# Scratch depth from an oversized particle pressed in by the pad

**Lecturer:** A rigid sphere of radius $R$ is trapped between a polishing pad above and a flat film below. The pad is soft, so it swallows the sphere, and the sphere cuts a groove of depth $d$ in the film. We want $d$ from the pad's contact modulus $E^*$ and the film's hardness $H$.

**Student:** Before any formula, I want the premises.

**Lecturer:** There are five.

1. The sphere is rigid and stays whole. The pad is a linear elastic half-space with Young's modulus $E$ and Poisson ratio $\nu$, and $E^*=E/(1-\nu^2)$.
2. Far from the sphere, the pad's surface lies at the level of the film's surface. This is what "fully embedded" means here.
3. The vertical force of the pad on the sphere follows Hertz's law, extrapolated to the indentation that premise 2 demands. Sliding leaves this vertical force unchanged.
4. The film is rigid and perfectly plastic. Where it yields, it presses on the sphere with uniform normal pressure $H$, without friction. There is no pile-up, so the contact ends at the level of the original surface.
5. The sphere moves steadily with the pad without rolling. The groove does not spring back, so the film touches the front half of the submerged cap and leaves the rear half free.

Weight and inertia of the sphere are left out, so the vertical forces of pad and film balance.

## The load from the pad

**Student:** Then how far is the pad indented? I would have said $R$, since the sphere's centre is at $R$.

**Lecturer:** Measure it at the top of the sphere. The lowest point is at depth $d$ below the film surface, so the top is at height $2R-d$ above it. Without the sphere, the pad's surface would be at height zero. The indentation is therefore

$$\delta = 2R-d .$$

For $d\ll R$ this becomes $2R$.

**Student:** And Hertz's law? Don't just quote it.

**Lecturer:** Start from Sneddon's solution for a frictionless, rigid, axisymmetric indenter with smooth profile $f(r)$, $f(0)=0$, on a linear elastic half-space. If the contact circle has radius $a$, then

$$\delta=a\int_0^a\frac{f'(r)\,dr}{\sqrt{a^2-r^2}},\qquad F=2E^*\int_0^a\frac{r^2f'(r)\,dr}{\sqrt{a^2-r^2}} .$$

Hertz replaces the sphere near its tip by the paraboloid $f=r^2/(2R)$, so $f'=r/R$. Put $r=a\sin t$. The two integrals become

$$\delta=\frac{a^2}{R}\int_0^{\pi/2}\sin t\,dt=\frac{a^2}{R},\qquad F=\frac{2E^*a^3}{R}\int_0^{\pi/2}\sin^3t\,dt=\frac{4E^*a^3}{3R}.$$

Eliminating $a=\sqrt{R\delta}$ gives

$$F=\frac43E^*R^{1/2}\delta^{3/2}.$$

At $\delta=2R$,

$$F=\frac43E^*R^{1/2}(2R)^{3/2}=\frac{8\sqrt2}{3}\,E^*R^2 .$$

The coefficient is 3.77.

**Student:** I object. At that indentation your contact radius is $a=\sqrt2\,R$. The sphere has no points that far from its axis!

**Lecturer:** Correct. The paraboloid has such points, and the sphere does not. That is why premise 3 calls the law an extrapolation. The scaling $F\propto E^*R^2$ does not depend on it: in linear elasticity the force is proportional to $E^*$, and with $\delta=2R$ the one remaining length is $R$. The coefficient does depend on it.

**Student:** By how much?

**Lecturer:** Put the true spherical profile into the same two integrals. Now $f'=r/\sqrt{R^2-r^2}$. Substitute $w=\sqrt{a^2-r^2}$, so that $r\,dr=-w\,dw$, and write $L=\operatorname{artanh}(a/R)$. Then

$$\delta=a\int_0^a\frac{dw}{\sqrt{R^2-a^2+w^2}}=aL,$$

$$F=2E^*\int_0^a\frac{(a^2-w^2)\,dw}{\sqrt{R^2-a^2+w^2}}=E^*\left[(R^2+a^2)L-aR\right].$$

The second result uses

$$\int_0^a\frac{w^2\,dw}{\sqrt{R^2-a^2+w^2}}=\frac{aR}{2}-\frac{R^2-a^2}{2}L .$$

Let $s=a/R$. The condition $\delta=2R$ reads $s\operatorname{artanh}s=2$, with root $s=$ 0.968. Insert $L=2/s$ into the force:

$$\frac{F}{E^*R^2}=(1+s^2)\frac2s-s=\frac2s+s .$$

This equals 3.03, which is below the Hertz coefficient.

**Student:** So that second coefficient is the right one?

**Lecturer:** It has the right shape, but it still uses linear elasticity, whose premise is small surface slopes. At the contact edge the slope is $s/\sqrt{1-s^2}=$ 3.88, which is not small. The comparison shows how the coefficient responds to the profile. It does not supply the force of a pad at large strain. We continue with premise 3.

## The resistance of the film

**Student:** On the film side, hardness is force over area. The contact circle has radius $b$, so $F=\pi b^2H$.

**Lecturer:** That is the sphere at rest. Premise 5 removes the rear half when it slides. Let us integrate the pressure so that the geometry is not in doubt.

Let $\theta$ be the angle at the sphere's centre, measured from the downward vertical, and let $\varphi$ be the azimuth, with $\varphi=0$ pointing forward. An area element is $R^2\sin\theta\,d\theta\,d\varphi$. The pressure on it points to the centre, so its upward component is $H\cos\theta$. Contact covers $0\le\theta\le\theta_c$ and $-\pi/2\le\varphi\le\pi/2$. Hence

$$F_{\rm film}=HR^2\int_{-\pi/2}^{\pi/2}d\varphi\int_0^{\theta_c}\sin\theta\cos\theta\,d\theta=\frac{\pi}{2}HR^2\sin^2\theta_c .$$

The centre lies $R-d$ above the film surface, so $\cos\theta_c=1-d/R$. The contact edge has radius $b=R\sin\theta_c$, with

$$b^2=R^2-(R-d)^2=2Rd-d^2 .$$

So the upward force is $F_{\rm film}=\frac{\pi}{2}Hb^2$: hardness times half a disc. For $d\ll R$ we have $b^2\to2Rd$, and

$$F_{\rm film}\to\pi HRd .$$

**Student:** Then the sphere sinks deeper when it starts to slide, although nobody presses harder?

**Lecturer:** Yes. At rest the full disc carries the load, which gives $F=2\pi HRd$ to leading order. In motion half of that area is gone. At the same load, the depth must double to restore the supporting area.

**Student:** The film also pushes the sphere backwards. You dropped that.

**Lecturer:** It does not enter the vertical balance, but we can calculate it. The backward component of the pressure is $H\sin\theta\cos\varphi$, so

$$Q=HR^2\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi\int_0^{\theta_c}\sin^2\theta\,d\theta=HR^2\left(\theta_c-\sin\theta_c\cos\theta_c\right).$$

The pad has to supply an equal forward force. The film's normal pressure points to the centre everywhere, so it exerts no torque about the centre, and the film does not make the sphere roll.

Dividing by the vertical force gives

$$\frac{Q}{F_{\rm film}}=\frac{2}{\pi}\,\frac{\theta_c-\sin\theta_c\cos\theta_c}{\sin^2\theta_c}.$$

For small $\theta_c$ the numerator tends to $\frac23\theta_c^3$ and the denominator to $\theta_c^2$. The ratio therefore tends to $4\theta_c/(3\pi)$, and it vanishes with the depth.

## The scratch depth

**Lecturer:** Now equate the two vertical forces to leading order in $d/R$:

$$\frac{8\sqrt2}{3}E^*R^2=\pi HRd .$$

Divide by $\pi HR$:

$$\boxed{\,d=\frac{8\sqrt2}{3\pi}\,\frac{E^*R}{H}\qquad(d\ll R)\,}$$

The coefficient is 1.20.

**Student:** You set $\delta=2R$ on one side and $b^2=2Rd$ on the other. How do I know that these two shortcuts don't spoil the coefficient?

**Lecturer:** Keep both expressions in full. Since $b^2=d(2R-d)$, the balance is

$$\frac43E^*R^{1/2}(2R-d)^{3/2}=\frac{\pi}{2}H\,d\,(2R-d).$$

Divide by $2R-d$, which is positive. With $x=d/R$ and $k=8E^*/(3\pi H)$, this becomes

$$x=k\sqrt{2-x}.$$

Squaring gives $x^2+k^2x-2k^2=0$. Its positive root is

$$x=\frac{-k^2+k\sqrt{k^2+8}}{2}=\sqrt2\,k-\frac{k^2}{2}+O(k^3).$$

The first term is the boxed result. Call it $x_0=\sqrt2\,k$. Then $k^2/2=x_0^2/4$, so the shortcuts overstate the depth by a fraction $x_0/4$ to leading order.

**Student:** And how large may $k$ get before the geometry breaks?

**Lecturer:** We took the contact edge to lie below the sphere's equator, so $d<R$, or $x<1$. From $k=x/\sqrt{2-x}$, $k$ grows with $x$ and reaches 1 at $x=1$. The full balance therefore needs $k<1$, which means $E^*/H<3\pi/8$. The boxed form needs the stronger condition $E^*/H\ll1$, since $x_0$ is proportional to that ratio.

How far does the boxed form stray from the full balance as $E^*/H$ grows? The plot shows $d/R$ from both, and no other parameter has to be fixed, because $d/R$ depends on $E^*/H$ alone. The curves leave the origin together and then separate, and where the full balance reaches the equator, the boxed form already gives 1.41 $R$.

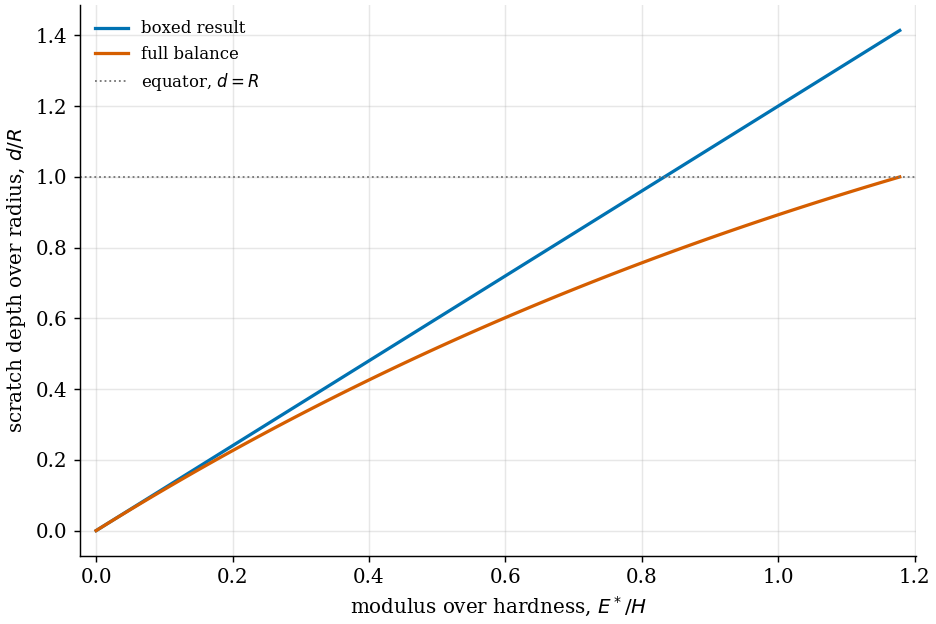

**Student:** There is still something I can't accept. Where is the polishing pressure? Surely pressing harder makes a deeper scratch.

**Lecturer:** Look at premise 2. The pad already lies at the film's level around the sphere. That fixes the indentation, and premise 3 then fixes the load. Additional pressure carried by the surrounding film changes neither, so it is absent from $d$. If the pad were held clear of the film, $\delta$ would be smaller than $2R-d$, and the load would have to be found from that smaller indentation.

**Student:** So with $E^*$ and $H$ fixed, a particle twice as large gives a scratch twice as deep?

**Lecturer:** Yes. The load grows as $R^2$, while the film's support per unit depth grows as $R$. The quotient grows as $R$. The groove width at the surface is $2b\approx2\sqrt{2Rd}$, and with $d\propto R$ it also grows as $R$.

## A ceria agglomerate on thermal oxide

**Student:** Give me one case with numbers.

**Lecturer:** Take a ceria agglomerate of diameter 3 µm on thermal oxide, so $R=$ 1.50 µm. Treat the agglomerate as the rigid sphere of premise 1. For the model pad, take an assumed contact modulus $E^*=$ 100 MPa. For the model oxide, take an assumed hardness $H=$ 10 GPa. The results belong to this model.

The load follows from the Hertz coefficient:

$F=\frac{8\sqrt2}{3}E^*R^2=$ 0.849 mN.

The ratio of modulus to hardness is $E^*/H=$ 0.0100, and the boxed result gives

$d=\frac{8\sqrt2}{3\pi}\frac{E^*R}{H}=$ 18.01 nm.

**Student:** Check that $d\ll R$. And what does the full balance say?

**Lecturer:** The depth is less than one fiftieth of $R$. The quadratic gives 17.95 nm, slightly less than the boxed result, as its negative second term requires. The other quantities follow from the full depth:

| Quantity | Value |
|---|---|
| Groove width $2b$ | 463 nm |
| Drag ratio $Q/F_{\rm film}$ | 0.0659 |

**Student:** And if I insist on the spherical profile in the pad?

**Lecturer:** Replace the Hertz coefficient by $2/s+s$ and keep $F_{\rm film}=\pi HRd$. The depth becomes 14.5 nm. For the stated Hertz premise, the model's scratch depth is 18.0 nm.